# Why an exhaust inlet can close at a time that does not depend on flow

Hafnium tetrachloride vapour, HfCl₄, leaves a heated line and reaches an unheated exhaust elbow. It condenses on the wall, and the bore narrows. The aim is to find how far the vapour travels and when the inlet closes. At each pause, write down your prediction before reading on.

## Premises and notation

The elbow is replaced by a straight round tube. Let $z$ be the distance from its inlet, $r$ the distance from its axis, and $a(z,t)$ the radius of the open bore, with $a(z,0)=R$.

1. **Flow.** The carrier gas is isothermal and has a fixed volume flow $Q$ through every cross-section. The flow is laminar and developed. The bore varies slowly, $|\partial a/\partial z|\ll 1$, and each cross-section has the parabolic profile
$$u=\frac{2Q}{\pi a^2}\left(1-\frac{r^2}{a^2}\right).$$
2. **Vapour.** It is dilute, has a uniform diffusion coefficient $D$, and neither reacts nor nucleates in the gas. Diffusion along the axis is left out.
3. **Wall.** The gas touching the wall is at the saturation concentration $c_s$, which is uniform along the tube. Diffusion to the wall therefore sets the deposition rate.
4. **Slow growth.** The bore changes slowly enough for the vapour field to be steady at each instant. Vapour storage in the bore is left out of the mass balance.
5. **Inlet.** The vapour enters with the developed radial profile found below. Its flow-weighted mean concentration in excess of saturation is $c_0$, a constant.
6. **Deposit.** It has a uniform density $\rho_s$.

The symbol $c(r,z)$ denotes the local mass concentration minus $c_s$, so $c=0$ at the wall. Time $t$ counts the time during which vapour is delivered at $c_0$.

## Step 1: Follow the gas through a varying bore

**Pause and predict.** The bore widens downstream. Does a gas element that starts halfway between axis and wall stay halfway?

Let $\eta=r/a$. The volume flow inside radius $r$ is
$$\int_0^r u\,2\pi r'\,dr' = Q\left(2\eta^2-\eta^4\right).$$

In steady flow with conserved volume, this quantity is constant along a streamline. It increases with $\eta$ for $0<\eta<1$, so $\eta$ itself is constant along a streamline. The element does stay halfway.

A streamline thus obeys $r=\eta\,a(z)$, and the radial velocity is $v=u\,\eta\,\partial a/\partial z$. The chain rule gives
$$u\left.\frac{\partial c}{\partial z}\right|_r+v\frac{\partial c}{\partial r}=u\left.\frac{\partial c}{\partial z}\right|_\eta .$$

Convection balances radial diffusion:
$$u\left.\frac{\partial c}{\partial z}\right|_\eta=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right).$$

**Pause and predict.** Insert $u$ and $r=\eta a$. What happens to $a$?

The left side has a factor $1/a^2$ from the velocity. The right side has a factor $1/a^2$ from the two radial derivatives. They cancel:
$$\frac{2Q}{\pi D}\left(1-\eta^2\right)\frac{\partial c}{\partial z}=\frac1\eta\frac{\partial}{\partial\eta}\left(\eta\frac{\partial c}{\partial\eta}\right).$$

The local bore has left the transport problem. A narrow section has faster gas, but it also has a shorter diffusion path, and the two effects compensate.

## Step 2: Find the developed profile

Try a profile of fixed shape whose amplitude decays, $c=B\,\phi(\eta)\,e^{-z/L}$. Substitution gives
$$\phi''+\frac{\phi'}{\eta}+\lambda^2(1-\eta^2)\phi=0,\qquad \lambda^2=\frac{2Q}{\pi D L}.$$

The conditions are $\phi'(0)=0$ on the axis and $\phi(1)=0$ at the wall. The solution that is regular on the axis is
$$\phi=e^{-\lambda\eta^2/2}\,M\!\left(\tfrac12-\tfrac{\lambda}{4},\,1,\,\lambda\eta^2\right),$$
where
$$M(\alpha,1,s)=\sum_{n=0}^{\infty}\frac{(\alpha)_n\,s^n}{(n!)^2},\qquad (\alpha)_n=\alpha(\alpha+1)\cdots(\alpha+n-1),\quad (\alpha)_0=1.$$

The wall condition becomes $M(\frac12-\frac\lambda4,1,\lambda)=0$. It has the root $\lambda_1$ = 2.7044.

For this root $\alpha=\frac12-\frac{\lambda_1}{4}$ lies between $-1$ and $0$. Every term of the series after the first is then negative for $s>0$. Hence $M$ falls steadily from 1 as $s$ grows, and it reaches zero first at the wall. The profile has no zero inside the tube. By the Sturm–Liouville theorem, it belongs to the smallest eigenvalue.

**Pause and predict.** Does the smallest $\lambda$ give the fastest or the slowest decay along the tube?

Since $L=2Q/(\pi D\lambda^2)$, the smallest $\lambda$ gives the longest decay length. The developed profile is this slowest-decaying mode.

## Step 3: Turn the profile into a Sherwood number

The flow-weighted mean excess concentration is
$$C(z)=\frac1Q\int_0^a c\,u\,2\pi r\,dr=4\int_0^1 c\,(1-\eta^2)\,\eta\,d\eta .$$

The Sherwood number, based on the local diameter $2a$, is defined through the mass flux $j$ to the wall:
$$j=\frac{\mathrm{Sh}\,D}{2a}\,C.$$

Fick's law gives the same flux as
$$j=-\frac{D}{a}\left.\frac{\partial c}{\partial\eta}\right|_{\eta=1}.$$

To connect them, multiply the profile equation by $\eta$ and integrate from axis to wall:
$$\phi'(1)=-\lambda_1^2\int_0^1(1-\eta^2)\phi\,\eta\,d\eta.$$

Multiplying by $B e^{-z/L}$ turns the integral into $C/4$. Therefore
$$j=\frac{D\lambda_1^2}{4a}C,\qquad \mathrm{Sh}=\frac{\lambda_1^2}{2}.$$

Its value is Sh = 3.657. It contains neither $Q$ nor $a$, so it is constant along the tube and during growth under the stated premises.

Replacing $\lambda_1^2$ by $2\,\mathrm{Sh}$ in the decay length gives
$$\boxed{L=\frac{Q}{\pi\,\mathrm{Sh}\,D}},\qquad C(z)=c_0e^{-z/L}.$$

**Check by a mass balance.** The wall perimeter is $2\pi a$, so the mass deposited per unit length and time is
$$2\pi a\,j=\pi\,\mathrm{Sh}\,D\,C.$$

The vapour loses the same mass:
$$Q\frac{dC}{dz}=-\pi\,\mathrm{Sh}\,D\,C.$$

Its solution is the exponential above, with the same $L$.

## Step 4: Let the deposit grow

**Pause and predict.** As the bore shrinks, the flux $j$ at fixed $C$ rises as $1/a$. Which quantity falls at a constant rate: the radius or the open area?

The deposit fills the cross-section $\pi(R^2-a^2)$. Its mass per unit length grows at the rate at which the wall receives vapour:
$$\rho_s\frac{\partial}{\partial t}\left[\pi(R^2-a^2)\right]=\pi\,\mathrm{Sh}\,D\,c_0e^{-z/L}.$$

Dividing by $-\pi\rho_s$ gives
$$\frac{\partial a^2}{\partial t}=-\frac{\mathrm{Sh}\,D\,c_0}{\rho_s}e^{-z/L}.$$

The right side does not depend on time, because $L$ does not depend on the bore. The open area therefore falls at a constant rate at each position. Integration from $a=R$ at $t=0$ gives
$$a^2(z,t)=R^2-\frac{\mathrm{Sh}\,D\,c_0\,t}{\rho_s}e^{-z/L}.$$

The exponential is largest at $z=0$, so the inlet closes first. Setting $a(0,t_c)=0$ yields
$$\boxed{t_c=\frac{\rho_sR^2}{\mathrm{Sh}\,D\,c_0}}.$$

With this time, the bore takes the compact form
$$a^2=R^2\left(1-\frac{t}{t_c}e^{-z/L}\right).$$

## Step 5: See where the flow went

**Pause and predict.** Doubling $Q$ at fixed $c_0$ doubles the mass of condensable vapour entering per second. Why does the inlet not close sooner?

Extend the tube to large $z$. The deposit present at $t_c$ has the mass
$$\int_0^\infty \rho_s\pi R^2e^{-z/L}\,dz=\pi\rho_sR^2L.$$

The condensable mass delivered by then is $Qc_0t_c$. Equating the two gives
$$t_c=\frac{\pi\rho_sR^2L}{Qc_0}.$$

Since $L$ is proportional to $Q$, the flow cancels. Twice the flow brings twice the mass per second, and it spreads that mass over twice the length. The closure time is unchanged, while the deposit at closure is twice as heavy.

**Pause and predict.** Suppose instead that the total mass feed $\dot m$ of HfCl₄ is fixed, and more carrier gas is added at the same pressure and temperature. Is $t_c$ still independent of $Q$?

The total concentration at the inlet is now $\dot m/Q$, so $c_0=\dot m/Q-c_s$. For $\dot m>c_sQ$,
$$t_c=\frac{\rho_sR^2Q}{\mathrm{Sh}\,D\,(\dot m-c_sQ)},\qquad
\frac{dt_c}{dQ}=\frac{\rho_sR^2\dot m}{\mathrm{Sh}\,D\,(\dot m-c_sQ)^2}>0.$$

Dilution now delays closure. Flow independence belongs to a comparison at fixed $c_0$, $D$ and $R$.

## Step 6: Ask how long the premises can hold

**Pause and predict.** At what time does the slow-taper premise come under the greatest strain?

Write $\tau=t/t_c$. Differentiating $a^2$ gives the slope at the inlet:
$$\left.\frac{\partial a}{\partial z}\right|_{z=0}=\frac{R\,\tau}{2L\sqrt{1-\tau}}.$$

It grows without bound as $\tau\to1$, so the strain is greatest at closure.

A second condition comes from inertia. With mean speed $U=Q/(\pi a^2)$ and kinematic viscosity $\nu$, the inertial term scales as $U^2(\partial a/\partial z)/a$ and the viscous term as $\nu U/a^2$. Their ratio at the inlet scales as
$$G=\frac{Ua}{\nu}\frac{\partial a}{\partial z}=\frac{\mathrm{Sh}\,D}{2\nu}\,\frac{\tau}{1-\tau}.$$

The flow cancels here too. Developed flow in the taper requires $G\ll1$, and $G$ also grows without bound at closure. Thus $t_c$ is the time at which the linear law for the inlet area reaches zero when the premises are imposed to the end.

The omitted axial diffusion can be compared with convection as well. For the exponential profile, the ratio is
$$\frac{D/L^2}{U/L}=\frac{\pi a^2D}{QL}=\frac{a^2}{\mathrm{Sh}\,L^2}.$$

## Numerical illustration: an unheated HfCl₄ exhaust elbow

The following values define a model elbow at 300 K:

- assumed initial bore radius $R$ = 25 mm
- assumed volume flow $Q$ = 0.01 m³/s at line pressure
- assumed diffusion coefficient $D$ = 50 cm²/s
- assumed kinematic viscosity $\nu$ = 100 cm²/s
- assumed deposit density $\rho_s$ = 2000 kg/m³
- assumed excess partial pressure of HfCl₄, $\Delta p$ = 0.1 Pa

The molecular mass is $m$ = 320.3 amu. Treating the vapour as an ideal gas gives the excess concentration
$$c_0=\frac{m\,\Delta p}{k_BT},$$
which is 1.28 × 10⁻⁵ kg/m³.

**Pause and predict.** Which of the listed values are needed for $t_c$, and which for $L$?

The closure time uses $\rho_s$, $R$, $D$ and $c_0$, together with Sh. The decay length uses $Q$ and $D$, together with Sh. The results are

- $L$ = 0.174 m
- $t_c$ = 5.32 × 10⁶ s, or 61.6 days of vapour delivery.

Now double the flow at the same $c_0$. The last column is calculated from the mass balance $t_c=\pi\rho_sR^2L/(Qc_0)$, in which $Q$ appears explicitly.

| Flow (m³/s) | Decay length (m) | Deposit at closure (kg) | Closure time (days) |
|---|---|---|---|
| 0.01 | 0.174 | 0.684 | 61.6 |
| 0.0200 | 0.348 | 1.37 | 61.6 |

To see the reach of the premises, take an assumed upper limit of 0.1 for $G$. Solving for time gives
$$\frac{t}{t_c}=\frac{G}{G+\mathrm{Sh}\,D/(2\nu)}.$$

At the original flow, the limit is reached after 6.08 days. The inlet slope is then 0.00746, and the axial-diffusion ratio for the initial bore is 0.00564. Both lie below the same limit. From that time to $t_c$, the model continues the linear area law by imposing developed flow. Its closure time for this elbow is 61.6 days at either flow.

The plot below shows the bore radius $a(z,t)$ from this area law at $t_c/2$ and at $t_c$, for the original and the doubled flow, with $R$ = 25 mm and with $c_0$, $D$ and $\rho_s$ held fixed. At each time the two flows give the same inlet radius, which reaches zero at $t_c$. Downstream, the doubled flow leaves a narrower bore, because its deposit extends farther along the tube.

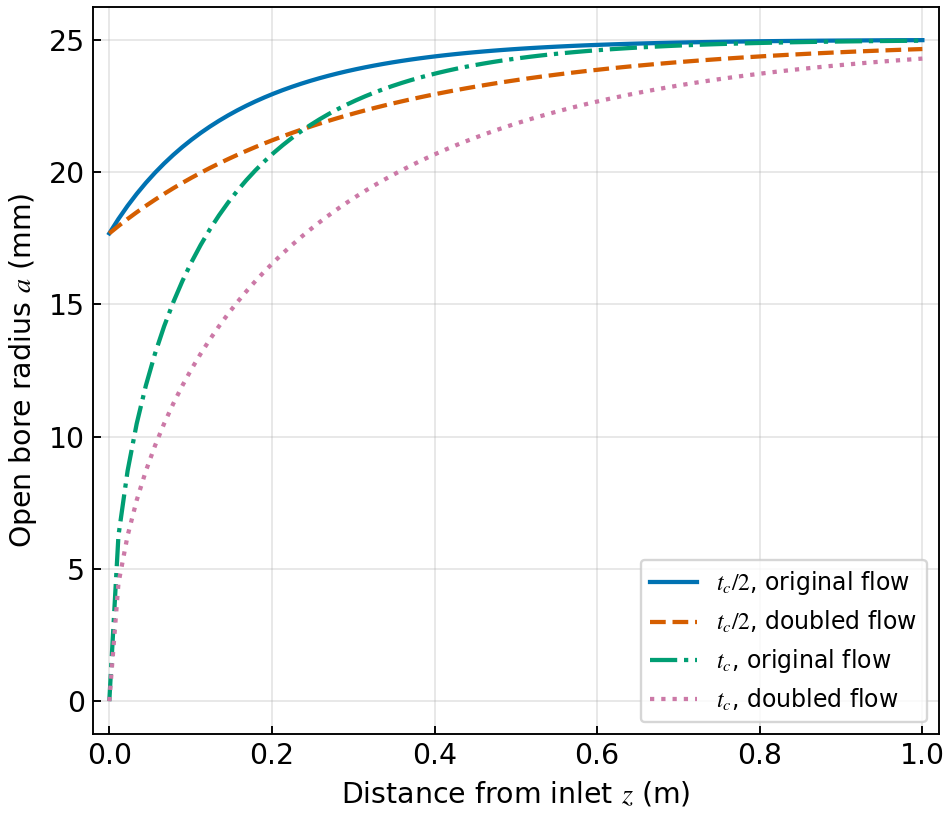

